# The pH of the ammonia–peroxide clean (SC-1)

The SC-1 cleaning bath is treated here as water containing a weak base, ammonia, and a weak acid, hydrogen peroxide. Its hydroxide concentration is derived twice, first from the law of mass action with a charge balance, and then by summing statistical weights over the ionic configurations of a neutral volume. The result is applied to a bath that has lost half of its ammonia by evaporation.

## Model and conventions

The model contains water, the neutral solutes $\mathrm{NH_3}$ and $\mathrm{H_2O_2}$, and four singly charged ions. Square brackets denote a molar concentration divided by the standard concentration $c^\circ = 1$ mol/L. Concentrations and equilibrium constants are therefore pure numbers, and a concentration can be read in mol/L. We write

$$
N=[\mathrm{NH_3}],\qquad P=[\mathrm{H_2O_2}],
$$

$$
a=[\mathrm{NH_4^+}],\qquad h=[\mathrm{H^+}],\qquad b=[\mathrm{HO_2^-}],\qquad y=[\mathrm{OH^-}],
$$

where $\mathrm{H^+}$ stands for the hydrated proton. $N$ and $P$ are the **free** concentrations, those of the un-ionised molecules. The **total** concentrations are $C_N=N+a$ and $C_P=P+b$.

The solution is ideal and dilute: the solute particles do not interact with one another, and water has unit activity. It is in equilibrium at a uniform temperature $T$. Accordingly $\mathrm{pH}=-\log_{10}h$, and for any constant $\mathrm{p}K=-\log_{10}K$.

Each species has a standard chemical potential per particle, $\mu_i^\circ$, labelled by the symbol of its concentration, with $W$ for water. The three proton-transfer reactions and their constants are defined by

$$
\begin{aligned}
\mathrm{H_2O}&\rightleftharpoons\mathrm{H^++OH^-}, & -k_BT\ln K_w&=\mu_h^\circ+\mu_y^\circ-\mu_W^\circ,\\
\mathrm{NH_3+H_2O}&\rightleftharpoons\mathrm{NH_4^++OH^-}, & -k_BT\ln K_b&=\mu_a^\circ+\mu_y^\circ-\mu_N^\circ-\mu_W^\circ,\\
\mathrm{H_2O_2}&\rightleftharpoons\mathrm{H^++HO_2^-}, & -k_BT\ln K_a&=\mu_h^\circ+\mu_b^\circ-\mu_P^\circ .
\end{aligned}
\tag{1}
$$

Two combinations recur:

$$
s=\frac{K_aP}{K_w},\qquad \varepsilon=\frac{K_w}{K_bN}.
\tag{2}
$$

## First derivation: mass action and charge balance

In an ideal solution a solute has the chemical potential $\mu_i=\mu_i^\circ+k_BT\ln[i]$, and water has $\mu_W=\mu_W^\circ$. At equilibrium the chemical potentials on the two sides of each reaction have equal sums. With the definitions (1) this gives the three laws of mass action,

$$
hy=K_w,\qquad ay=K_bN,\qquad hb=K_aP .
\tag{3}
$$

At given $N$ and $P$ these are three equations for four ionic concentrations. They express three of the ions through the fourth:

$$
h=\frac{K_w}{y},\qquad a=\frac{K_bN}{y},\qquad b=\frac{K_aP}{h}=s\,y .
$$

Both cations vary as $1/y$, and both anions vary as $y$. The combinations (2) thus have a direct meaning: $s=b/y$ is the number of hydroperoxide ions per hydroxide ion, and $\varepsilon=h/a$ is the number of protons per ammonium ion.

The fourth equation is electroneutrality,

$$
a+h=y+b .
\tag{4}
$$

Substitution turns it into

$$
\frac{K_bN+K_w}{y}=(1+s)\,y ,
$$

which has one positive root,

$$
y=\sqrt{\frac{K_bN+K_w}{1+s}} .
\tag{5}
$$

The common value of the two sides of (4) is the total cation concentration. Since all the ions are singly charged, it is also the ionic strength:

$$
J=(1+s)\,y=\sqrt{(K_bN+K_w)(1+s)} .
\tag{6}
$$

The term $K_w$ in the numerator of (5) comes from $h$ in the charge balance. Leaving it out gives

$$
\boxed{\;[\mathrm{OH^-}]\simeq\sqrt{\frac{K_bN}{1+K_aP/K_w}}\;}
\tag{7}
$$

The root (5) exceeds (7) by the factor $\sqrt{1+\varepsilon}$, which lies between $1$ and $1+\varepsilon/2$. The condition for (7) is therefore $\varepsilon\ll1$, that is, $K_bN\gg K_w$.

From $h=K_w/y$ we have $\mathrm{pH}=\mathrm{p}K_w+\log_{10}y$, so that

$$
\mathrm{pH}=\mathrm{p}K_w+\tfrac12\log_{10}(K_bN+K_w)-\tfrac12\log_{10}(1+s).
\tag{8}
$$

The first two terms are the pH of a peroxide-free solution with the same free ammonia. The effect of the peroxide is the last term:

$$
\boxed{\;\mathrm{pH}(N,P)-\mathrm{pH}(N,0)=-\tfrac12\log_{10}\!\left(1+\frac{K_aP}{K_w}\right)\;}
\tag{9}
$$

The ammonia term cancels in this difference, so (9) holds for any value of $\varepsilon$. The comparison is made at fixed free ammonia. At fixed $N$ the ammonium concentration $K_bN/y$ rises by the factor $\sqrt{1+s}$ when peroxide is added, so the solution with peroxide contains more ammonia in total.

## Second derivation: counting neutral configurations

This route uses neither the laws of mass action (3) nor a balance equation to be solved. It obtains each ionic concentration as an average in a grand canonical ensemble.

### The ensemble

Take a volume $V$ of solution that exchanges water, ammonia and peroxide molecules with reservoirs, but exchanges no ions with its surroundings. The reservoirs have the chemical potentials $\mu_W^\circ$, $\mu_N^\circ+k_BT\ln N$ and $\mu_P^\circ+k_BT\ln P$. Let

$$
\Omega=N_{\mathrm A}c^\circ V
$$

be the number of particles that the volume would hold at the standard concentration, with $N_{\mathrm A}$ the Avogadro constant.

A set of $n$ independent, indistinguishable solute particles of species $i$ has the statistical weight

$$
\frac{\left(\Omega\,e^{-\mu_i^\circ/k_BT}\right)^n}{n!}.
$$

The free energy needed to add the $n$th particle is then $\mu_i^\circ+k_BT\ln(n/\Omega)$, which identifies $\mu_i^\circ$ as the standard chemical potential used in (1). Each molecule drawn from a reservoir of chemical potential $\mu$ multiplies the weight by $e^{\mu/k_BT}$.

The numbers of un-ionised ammonia and peroxide molecules consequently have the weights $(\Omega N)^n/n!$ and $(\Omega P)^n/n!$. These are Poisson distributions with means $\Omega N$ and $\Omega P$, so the reservoirs fix the free concentrations at $N$ and $P$. The two sums are independent of the ions and cancel from every ionic average.

### Weights of the ionic configurations

An ionic configuration is specified by four numbers $n_a$, $n_h$, $n_y$, $n_b$. It is made by drawing $n_y$ water molecules and $n_b$ peroxide molecules from the reservoirs and removing one proton from each. Of these protons, $n_a$ are attached to ammonia molecules, also drawn from a reservoir, and $n_h$ remain as hydrated protons. Every configuration that can be made in this way has

$$
n_a+n_h=n_y+n_b\equiv n ,
$$

where $n$ is the number of ion pairs. Its weight is $\prod_i(\Omega z_i)^{n_i}/n_i!$, with

$$
\begin{aligned}
z_a&=N\,e^{(\mu_N^\circ-\mu_a^\circ)/k_BT}, & z_h&=e^{-\mu_h^\circ/k_BT},\\
z_b&=P\,e^{(\mu_P^\circ-\mu_b^\circ)/k_BT}, & z_y&=e^{(\mu_W^\circ-\mu_y^\circ)/k_BT}.
\end{aligned}
$$

The $z_i$ are weights, not concentrations. By the definitions (1), their products are

$$
z_hz_y=K_w,\qquad z_az_y=K_bN,\qquad z_hz_b=K_aP .
$$

Introduce the total cation weight $z_+=z_a+z_h$ and the total anion weight $z_-=z_y+z_b$. Since $z_b/z_y=K_aP/K_w=s$, they obey

$$
z_+z_y=K_bN+K_w,\qquad z_-=(1+s)\,z_y .
\tag{10}
$$

### The partition sum

At fixed $n$, the binomial theorem sums over the ways of dividing the cations between ammonium and protons:

$$
\sum_{n_a=0}^{n}\frac{(\Omega z_a)^{n_a}(\Omega z_h)^{n-n_a}}{n_a!\,(n-n_a)!}=\frac{(\Omega z_+)^n}{n!}.
$$

The anions give $(\Omega z_-)^n/n!$ in the same way. The remaining sum over $n$ is the power series of the modified Bessel function $I_0$:

$$
\Xi=\sum_{n=0}^{\infty}\frac{(\Omega^2z_+z_-)^n}{(n!)^2}=I_0(2\lambda),
\qquad \lambda=\Omega\sqrt{z_+z_-}.
\tag{11}
$$

By (10), $\lambda=\Omega\sqrt{(K_bN+K_w)(1+s)}$.

### The mean concentrations

The mean number of ions of species $i$ is $z_i\,\partial\ln\Xi/\partial z_i$. For hydroxide, $\partial\lambda/\partial z_y=\lambda/(2z_-)$, and $I_0'=I_1$. Hence

$$
\langle n_y\rangle=\frac{z_y}{z_-}\,\lambda\,r(\lambda),
\qquad r(\lambda)=\frac{I_1(2\lambda)}{I_0(2\lambda)} .
\tag{12}
$$

Adding the corresponding expression for $\langle n_b\rangle$ shows that $\lambda r$ is the mean number of ion pairs. The prefactor $z_y/z_-=1/(1+s)$ is the share of hydroxide among the anions. Likewise, the share of protons among the cations is $z_h/z_+=K_w/(K_bN+K_w)$. Dividing the mean numbers by $\Omega$ gives the concentrations in the volume $V$:

$$
y_V=r(\lambda)\sqrt{\frac{K_bN+K_w}{1+s}},\qquad
h_V=r(\lambda)\,K_w\sqrt{\frac{1+s}{K_bN+K_w}} .
\tag{13}
$$

For large argument the Bessel functions have the expansions

$$
I_0(x)\sim\frac{e^x}{\sqrt{2\pi x}}\left(1+\frac1{8x}+\dots\right),\qquad
I_1(x)\sim\frac{e^x}{\sqrt{2\pi x}}\left(1-\frac3{8x}+\dots\right),
$$

and with $x=2\lambda$ their ratio is

$$
r(\lambda)=1-\frac1{4\lambda}+O(\lambda^{-2}).
\tag{14}
$$

Because $\lambda$ is proportional to $V$, $r$ tends to one for a macroscopic bath. In that limit $y_V$ becomes (5), and hence (7) when $K_bN\gg K_w$. The negative logarithm of $h_V$ becomes (8), from which the peroxide shift (9) follows.

The counting accounts for the factor one half in that shift. Peroxide multiplies the total anion weight by $1+s$. Anions are created together with cations, so the number of pairs grows as the square root, $\sqrt{1+s}$. The share of hydroxide among the anions falls as $1/(1+s)$. The product of the two factors is $(1+s)^{-1/2}$.

## What each route assumes

**Premises common to both.** Both routes use the same list of species, an ideal solution with water at unit activity, and equilibrium of the proton transfers at one temperature. The peroxide is counted as a conserved substance that can give up one proton; its decomposition is not among the equilibria. In both routes $N$ and $P$ are free concentrations, and the step from (5) to (7) requires $\varepsilon\ll1$.

The list of species excludes other ions, and the scale on which this matters follows from the charge balance. Suppose that inert ions add a net positive charge concentration $D$ to the left side of (4). Then

$$
(1+s)\,y^2-Dy-(K_bN+K_w)=0 .
$$

The positive root is (5) multiplied by $d+\sqrt{1+d^2}$, where $d=D/(2J)$. At fixed $N$ and $P$ the pH therefore changes by

$$
\delta\mathrm{pH}=\frac{\operatorname{arsinh}\left[D/(2J)\right]}{\ln10},
\tag{15}
$$

and the premise amounts to $|D|\ll J$.

**The first route** assigns to each ion a single, macroscopic concentration and a chemical potential logarithmic in it. It takes mass action as the condition of equilibrium and imposes neutrality as one equation among the concentrations. It needs no reservoirs: (3) and (4) hold whether $N$ and $P$ are maintained from outside or have adjusted themselves in a closed vessel. The volume does not enter, and fluctuations are not described.

**The second route** assumes Boltzmann weights for independent, indistinguishable particles, reservoirs of the neutral molecules, and neutrality of every single configuration. It does not assume mass action for the ionic concentrations. Indeed (13) gives

$$
h_Vy_V=K_w\,r(\lambda)^2 ,
$$

so the ionic product of water emerges as a large-volume limit. The additional condition of this route is $\lambda=\Omega J\gg1$: the volume must contain many ion pairs. By (14), the two routes differ in the hydroxide concentration by the relative amount $1/(4\lambda)$ to leading order.

## An aged bath with half of its ammonia evaporated

### From totals to free concentrations

Evaporation reduces the total ammonia $C_N$, whereas (7) is written in terms of the free ammonia. Combining the definitions of the totals with (3) gives

$$
N=\frac{C_N\,y}{y+K_b},\qquad P=\frac{C_P\,K_w}{K_w+K_a\,y},
\tag{16}
$$

and the charge balance becomes

$$
\frac{C_NK_b}{y+K_b}+\frac{K_w}{y}=y+\frac{C_PK_a\,y}{K_w+K_a\,y}.
\tag{17}
$$

As $y$ runs from zero to infinity, the left side decreases from infinity to zero and the right side increases from zero to infinity. There is thus one positive root. That root, together with the free concentrations (16), satisfies (5).

Let the bath lose half of its total ammonia as neutral $\mathrm{NH_3}$, with its volume, temperature and total peroxide unchanged, and let it return to equilibrium. Primes denote the aged bath. With the proton term left out as in (7), the pH falls by

$$
\mathrm{pH}-\mathrm{pH}'=\tfrac12\log_{10}\frac{N}{N'}+\tfrac12\log_{10}\frac{1+s'}{1+s}.
\tag{18}
$$

If the free ammonia were halved at constant free peroxide, the fall would be $\tfrac12\log_{10}2$ = 0.151. Halving the total gives a larger fall. A smaller $C_N$ lowers the left side of (17) at every $y$, so the root moves down. By (16) the free fraction of the ammonia then decreases, which makes $N'<N/2$, and the free peroxide increases, which makes $s'>s$. The first term of (18) therefore exceeds $\tfrac12\log_{10}2$, and the second is positive.

### Numerical example

We assume the round model constants $K_b$ = 2 × 10⁻⁵, $K_a$ = 2 × 10⁻¹² and $K_w$ = 1 × 10⁻¹⁴ at the bath temperature. The numbers that follow belong to this model. The fresh bath is made up with 2.0 mol/L of total ammonia and 1.5 mol/L of total peroxide. The table gives the solution of (16) and (17) for the fresh bath, for the aged bath, and for a third bath in which the total peroxide has been halved as well. Concentrations are in mol/L.

| Quantity | Fresh | Half the ammonia | Half of both |
|---|---|---|---|
| Total ammonia $C_N$ | 2.00 | 1.00 | 1.00 |
| Total peroxide $C_P$ | 1.50 | 1.50 | 0.75 |
| Free ammonia $N$ | 1.897 | 0.927 | 0.948 |
| Free peroxide $P$ | 1.397 | 1.427 | 0.699 |
| $s=K_aP/K_w$ | 279 | 285 | 140 |
| $[\mathrm{HO_2^-}]$ | 0.103 | 0.0726 | 0.0513 |
| $[\mathrm{OH^-}]$ | 3.68 × 10⁻⁴ | 2.54 × 10⁻⁴ | 3.67 × 10⁻⁴ |
| pH at the same $N$ without peroxide | 11.790 | 11.634 | 11.639 |
| Lowering $\tfrac12\log_{10}(1+s)$ | 1.224 | 1.229 | 1.074 |
| pH | 10.566 | 10.406 | 10.565 |

In all three baths the peroxide lowers the pH by more than one unit, and hydroperoxide outnumbers hydroxide by more than a hundred to one. The loss of half the ammonia lowers the pH by 0.160. Of this, 0.155 comes from the ammonia term of (18) and 0.005 from the peroxide term. The hydroxide concentration falls to 69.2 % of its initial value.

The conditions of the two derivations can be evaluated for the aged bath. The ratio of protons to ammonium ions is $\varepsilon$ = 5.4 × 10⁻¹⁰, and the relative difference between (5) and (7) is less than half of that. The ionic strength is 0.0729 mol/L, so by (15) a net inert cation charge of 0.001 mol/L would raise the pH by 0.0030 at fixed $N$ and $P$. A neutral cube of edge 10 nm, in the ensemble of the second route, has $\lambda$ = 43.9 and $1-r$ = 0.0057. For larger volumes this correction decreases as $1/V$.

### What the pH reveals about ageing

When $s\gg1$ and $\varepsilon\ll1$, equation (8) reduces to

$$
\mathrm{pH}\simeq\tfrac12\left(\mathrm{p}K_a+\mathrm{p}K_w-\mathrm{p}K_b\right)+\tfrac12\log_{10}\frac{N}{P}.
\tag{19}
$$

This lies above the pH given by (7) by $\tfrac12\log_{10}(1+1/s)$, which is 7.6 × 10⁻⁴ for the aged bath. In this regime the pH depends on the two solutes through their ratio $N/P$, so a loss of peroxide offsets a loss of ammonia.

How much peroxide does it take to reach this regime? The figure shows the pH from (8) against the free peroxide, with the free ammonia held at its value in the fresh bath, 1.90 mol/L, or in the aged bath, 0.927 mol/L, and the limit (19) for the latter. Both curves bend away from their peroxide-free values around $s=1$, where $P=K_w/K_a$ = 0.005 mol/L, and then fall by half a pH unit per decade, so the aged bath, with $P$ = 1.43 mol/L, lies well within the range of (19).

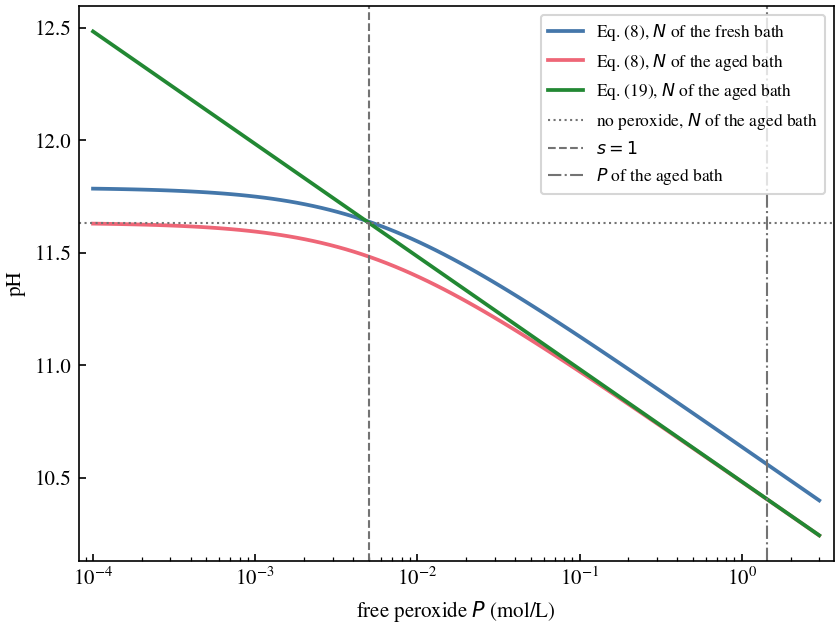

The last column of the table shows the compensation. With both totals halved, the pH differs from that of the fresh bath by 8.2 × 10⁻⁴, less than a hundredth of the fall caused by the loss of ammonia without loss of peroxide. The hydroperoxide concentration has nevertheless dropped to 49.9 % of its initial value. A pH reading supplies one relation, (17), between the two totals, and a second measurement, such as the total peroxide, is needed to determine how much ammonia remains.